Appendix. Screening and the exchange gradient coefficient

A.1 The assumption

For the bare Coulomb force the static exchange local-field factor of the electron gas begins as G_x = (Q²/4)(1 + 5Q²/36 + …), where Q = q/k_F is the wave number in units of the Fermi wave number. The corresponding enhancement factor of the local exchange energy is F_x = 1 + μs², where s is the reduced density gradient and μ = 10/81. These coefficients assume that the interaction remains unscreened while the wavelength 2π/q is made long. To drop the assumption we replace 1/r by the Yukawa interaction e^(−λr)/r, with λ independent of the density, and derive μ as a function of

α = λ/q.

The assumption is then the statement α = 0.

We use Hartree atomic units and take spin-unpolarised jellium at zero temperature, with mean density n₀ = k_F³/(3π²) and a weak modulation

n(r) = n₀[1 + η cos(q·r)].

The energy is kept to first order in the interaction and to second order in η, and the limit η → 0 precedes the other limits. With Λ = λ/k_F, the exchange kernel, which is the second functional derivative of the exchange energy with respect to the density, is written

f_x = −(π/k_F²)[a(Λ) + b(Q, Λ)Q²].   (1)

The value at Q → 0 fixes a, and the rest defines b. The local-field factor is G_x = −q²f_x/(4π) = (Q²/4)(a + bQ²). The modulation changes the exchange energy per electron by

Δε_x = n₀η²f_x/4 = −k_Fη²(a + bQ²)/(12π).   (2)

The term in a is the local-density energy for the given interaction. We identify the term in b with the integral of e_x μs², where e_x = −3k_F n/(4π) is the unscreened local exchange energy density and s = |∇n|/(2k_F n), both taken with the local k_F. The mean of s² is η²Q²/8, so the gradient energy per electron and its coefficient are

ε_g = −3μk_Fη²Q²/(32π),   μ = 8b/9.   (3)

A.2 Where the assumption enters

The dimensionless functions a and b depend on k_F through Q and Λ, so we set k_F = 1 in deriving them. The interaction is v = 4π/(|k − k′|² + Λ²), the symbol ∫_k means ∫d³k/(2π)³, and a prime marks a quantity taken at k′.

A static potential couples the plane waves k − Q/2 and k + Q/2. If z is the component of k along Q, their energies differ by D = Qz. Let Δν be the occupation of the first minus that of the second, and put h = Δν/D. A unit potential induces the density-matrix element −h, so the free response of both spins is the Lindhard function

χ₀ = −2∫_k h = −(1 − Q²/12 + …)/π².

Exchange acts in two ways. The Fock self-energy adds ∫_k′ vΔν′ to D, which changes the response by 2∫_k∫_k′ v h h′ z′/z. The Fock potential of the induced density matrix adds ∫_k′ v h′ to the unit potential, which changes the response by −2∫_k∫_k′ v h h′. The sum, symmetrised in k and k′, is

χ₁ = ∫_k∫_k′ v h h′ (z − z′)²/(zz′),   (4)

with principal values at z = 0 and z′ = 0. The response χ to the sum of the external and Hartree potentials obeys 1/χ = 1/χ₀ − f_x. To first order in the interaction, therefore,

f_x = χ₁/χ₀².   (5)

With the Fermi energy E = 1/2, the difference of the two step functions in Δν can be written as an integral over a delta function:

h = ∫ δ(E − k²/2 − Q²/8 − tQz) dt,   −1/2 ≤ t ≤ 1/2.   (6)

For small Q this describes a uniform layer on the Fermi sphere, with unit integral across it and thickness Q|x|, where x = z/k. Near k = k′ the interaction varies on the scale Λ. The ratio of the two scales is α/|x|, and this is where the assumption enters. For α = 0 the interaction resolves the thickness of the layer wherever that thickness is nonzero. If Q → 0 at fixed Λ, it is smooth across the whole layer.

A.3 Expansion at fixed screening

For Λ > 0 we may expand (6) under the integral in (4):

h = [1 − (Q²/8)∂_E + (Q²z²/24)∂_E²] δ(E − k²/2) + O(Q⁴).   (7)

Since χ₁ does not depend on the direction of Q, we average over that direction at a fixed cosine c of the angle between k and k′. The averages needed are

⟨x/x′⟩ = c,   ⟨x²⟩ = 1/3,   ⟨xx′⟩ = c/3,   ⟨x³/x′⟩ = c − 2c³/3.

By symmetry, the Q² term is twice that obtained by expanding h and leaving k′ on the Fermi sphere. With w = 1 + k² − 2kc + Λ², define the integrals over −1 ≤ c ≤ 1

A(k) = ∫ [(1 + k²)c − 2k] dc/w,

B(k) = ∫ [k⁴(c − 2c³/3) + k²c/3 − 2k³/3] dc/w.

Then

χ₁ = [A − (Q²/4)∂_E A + (Q²/12)∂_E² B]/(2π³) + O(Q⁴),   (8)

where ∂_E = k⁻¹∂/∂k and the result is taken at k = 1. The integrands are rational in c. With L = ln(1 + 4/Λ²) they give

A = −2 + Λ²L/2,

∂_E A = 2Λ²/(4 + Λ²) − Λ²L/2,

∂_E² B = (4Λ⁴ + 20Λ² + 80/3)/(4 + Λ²)² − Λ²L.

Division by χ₀² multiplies (8) by π⁴(1 + Q²/6). Comparison with (1) gives a = −A/2 and the Taylor coefficient b_T = a/6 + (∂_E A)/8 − (∂_E² B)/24, that is,

a = 1 − Λ²L/4,   b_T = (9Λ⁴ + 54Λ² + 56)/[36(4 + Λ²)²] − Λ²L/16.   (9)

Removing the screening now yields a = 1 and b_T = 7/72. By (3) this is Sham's value μ = 7/81, which belongs to the order of limits Q → 0 first and Λ → 0 second.

A.4 The part that the expansion misses

Let Q and Λ tend to zero together at fixed α, and consider pairs k, k′ whose separation is of order Q. On that scale the layer is flat and zz′ may be replaced by x². Split k − k′ into a component d along the normal and a vector ρ in the tangent plane. Averaging over the direction of ρ turns v(z − z′)² into 4πK, with

K = [x²d² + (1 − x²)ρ²/2]/(ρ² + d² + Λ²).

Because d is proportional to Q, the terms of K of orders d⁰ and d² are already counted in (8). Subtracting them leaves

d⁴[(1 − x²)ρ²/2 − x²(ρ² + Λ²)]/[(ρ² + Λ²)²(ρ² + Λ² + d²)].

This remainder falls as ρ⁻⁴. Its integral over the plane is thus collected at ρ of order Q, which justifies treating the layer as flat. The integral equals πR, where

R = ½(1 − x²)[(d² + Λ²)ℓ − d²] − x²d²ℓ,   ℓ = ln(1 + d²/Λ²).   (10)

Two points spread uniformly across the layer have |d| = Q|x|u, with probability density 2(1 − u) on 0 ≤ u ≤ 1. The remaining integral over the Fermi sphere is 4π∫₀¹dx. The numerical factors combine to (4π)(4π)π/(2π)⁶ = 1/(4π³) in χ₁, and hence to π/4 in f_x. It follows that b = 7/72 + C(α), with

C(α) = −[1/(4Q²)] ∫₀¹ dx x⁻² ∫₀¹ du 2(1 − u) R.   (11)

R is Q² times a function of α, x and u, so C stays finite as Q → 0 and adds to the gradient coefficient. For α > 0 the ratio R/x² vanishes as x → 0. The strip of width Q around x = 0, in which zz′ cannot be replaced by x², therefore drops out in the limit.

To evaluate (11), take α > 1 and expand the logarithm:

R = Σ (−1)^j d^(2j) Λ^(2−2j) [(1 − x²)/(2j) − x²]/(j − 1),   j = 2, 3, ….

The mean of u^(2j) is 1/[(2j + 1)(j + 1)], and the integral over x of x^(2j−2) times the square bracket is −(j − 1)/[j(2j − 1)]. Hence

C(α) = Σ (−1)^j α^(2−2j)/[(2j − 1)(2j)(2j + 1)(2j + 2)].

The reciprocal of the product of four factors equals (1/6)∫₀¹ t^(2j−2)(1 − t)³ dt. The sum under this integral is geometric, and with (3) we obtain

μ(α) = 7/81 + (4/27) ∫₀¹ (1 − t)³ t² dt/(t² + α²).   (12)

Both (11) and the integral in (12) are analytic for α > 0, so the result extends from α > 1 to all positive α.

At α = 0 the integral in (12) is 1/4. This gives b = 5/36 and μ = 10/81, the coefficients of the bare force. The integrand decreases with α, so μ falls monotonically, and for large α it behaves as 7/81 + 1/(405α²). The two orders of limits are thus the two ends of the single function (12).

A.5 The first correction

Carrying out the integral in (12) gives

μ(α) = 10/81 − (4/27)[α(1 − 3α²) arctan(1/α) − ½α²(3 − α²) ln(1 + 1/α²) + 5α²/2].   (13)

For small α,

μ(α) = 10/81 − (2π/27)α + (2/9)α²[2 ln(1/α) − 1] + O(α³).   (14)

The first correction, relative to the unscreened coefficient, is therefore

δμ/μ(0) = −(3π/5) λ/q.   (15)

Its magnitude is 3/10 of the ratio of the wavelength 2π/q to the screening length 1/λ. It is also a bound. By (12),

μ(0) − μ(α) = (4α²/27) ∫₀¹ (1 − t)³ dt/(t² + α²).

Replacing (1 − t)³ by 1 and extending the integral to infinity increases the right side to 2πα/27. The linear term thus overestimates the reduction for every α > 0.

The plot below shows the full function (13) against α on a logarithmic axis, together with the linear form 10/81 − 2πα/27 given by (15), which is cut off where it reaches 7/81. The coefficient falls smoothly from the bare value 10/81 to Sham's value 7/81 and is halfway between them at α = 0.145. The linear form follows it for small α and lies below it throughout.

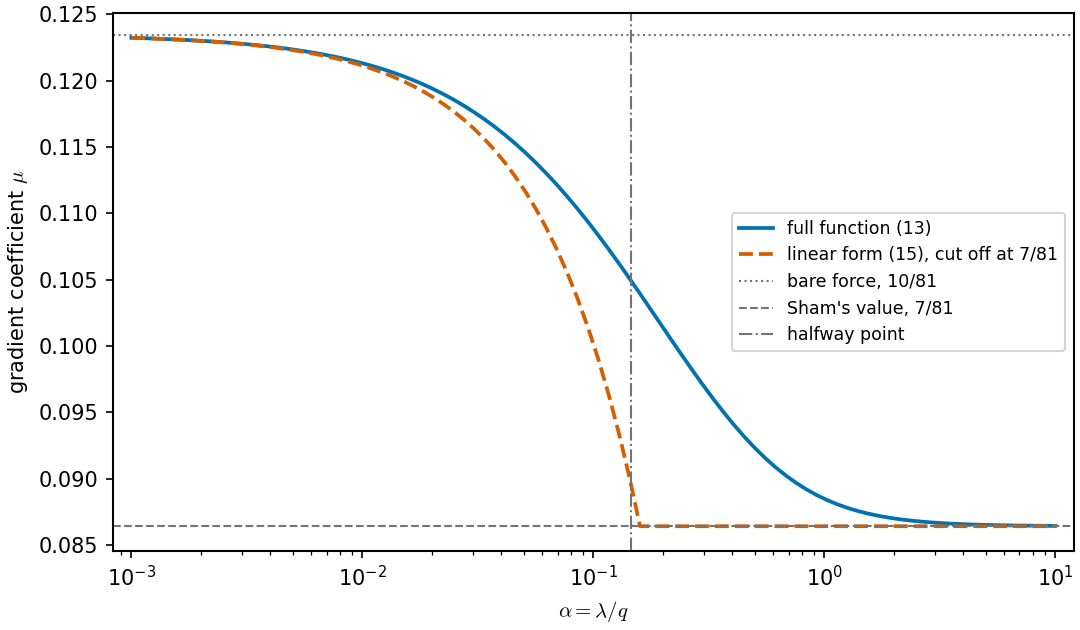

The correction is linear in λ although v depends on λ², and (11) shows why. For x ≪ 1 the quantity R/(Q²x²) exceeds its form at xu ≫ α by

½[u² ln(1 + α²/(x²u²)) + (α²/x²) ln(1 + x²u²/α²)].

The integral of this excess over x from 0 to infinity is παu. The mean of u is 1/3, so C changes by −πα/12 and μ by −2πα/27, as in (14). The linear term therefore comes from a band |x| of order α around the equator of the Fermi sphere, where the layer is no thicker than about Λ.

In that band the energy denominator D = Q|x| is of order Λ. The potential that produces the modulation has the matrix element ηn₀/(2|χ₀|) = η/6 between the two plane waves, so their mixing amplitude there is of order η/(6Λ). The premises under which (15) is the leading correction are accordingly Q ≪ 1, α ≪ 1 and η ≪ 6Λ, together with first order in the interaction.

With k_F restored, inserting (15) in (3) changes the gradient energy per electron by

δε_g = η²qλ/(144k_F).   (16)

This term is positive, so screening weakens the energy gain from the gradient term. It is proportional to q and not to q², so a term μs² with a constant μ cannot reproduce it over a range of wavelengths.

A.6 Size in weakly modulated jellium

Take a Wigner–Seitz radius of r_s = 4 bohr, with k_F = (9π/4)^(1/3)/r_s, and a modulation with Q = 0.1 and η = 0.001. For the screening we assume the model value Λ = 0.005; the numbers that depend on it are those of this model. The wavelength is 6.93 nm and the screening length is 22.1 nm. Then α = 0.050, and the mixing amplitude is η/(6Λ) = 0.033.

The first correction (15) lowers μ by 9.42%. The three terms written out in (14) give a reduction of 7.18%. The full function (13) gives 7.11%, taking μ from 0.1235 to 0.1147.

The effect of the finite Q is found by integrating (4) numerically, without expanding in Q, and using the full Lindhard function in (5). With (1) and (3) this gives 8b/9 = 0.1236 for Λ = 0 and 0.1148 for the assumed Λ. The reduction is 7.13%, to be compared with the 7.11% of the limiting form (13).

The energies scale as η², so we quote them per electron and divided by η². For the bare force the local term of (2) is −346 meV and the gradient term (3) is −0.481 meV. The first correction (16) adds 0.0453 meV to the gradient term, and the full function (13) adds 0.0342 meV. In the bracket of (1), screening lowers bQ² by 9.88 × 10⁻⁵ and, by (9), lowers a by 7.49 × 10⁻⁵. The latter change is of order Λ² ln(1/Λ) and belongs to the local-density energy, so it does not enter μ.

In the limit of small Q the relative reduction depends on the density, the wavelength and the screening length through α alone. Four further values are:

α   |   μ from (13)   |   reduction from (13)   |   reduction from (15)
0.01   |   0.1213   |   1.74%   |   1.88%
0.03   |   0.1177   |   4.67%   |   5.65%
0.1   |   0.1088   |   11.8%   |   18.8%
0.3   |   0.09700   |   21.4%   |   56.5%

The coefficient lies halfway between its limits μ(0) and μ(∞) at α = 0.145, where the screening length is 1.09 wavelengths. By the bound of Section A.5, μ stays within 1% of μ(0) if the screening length is at least 30 wavelengths, which for the modulation considered here is 208 nm.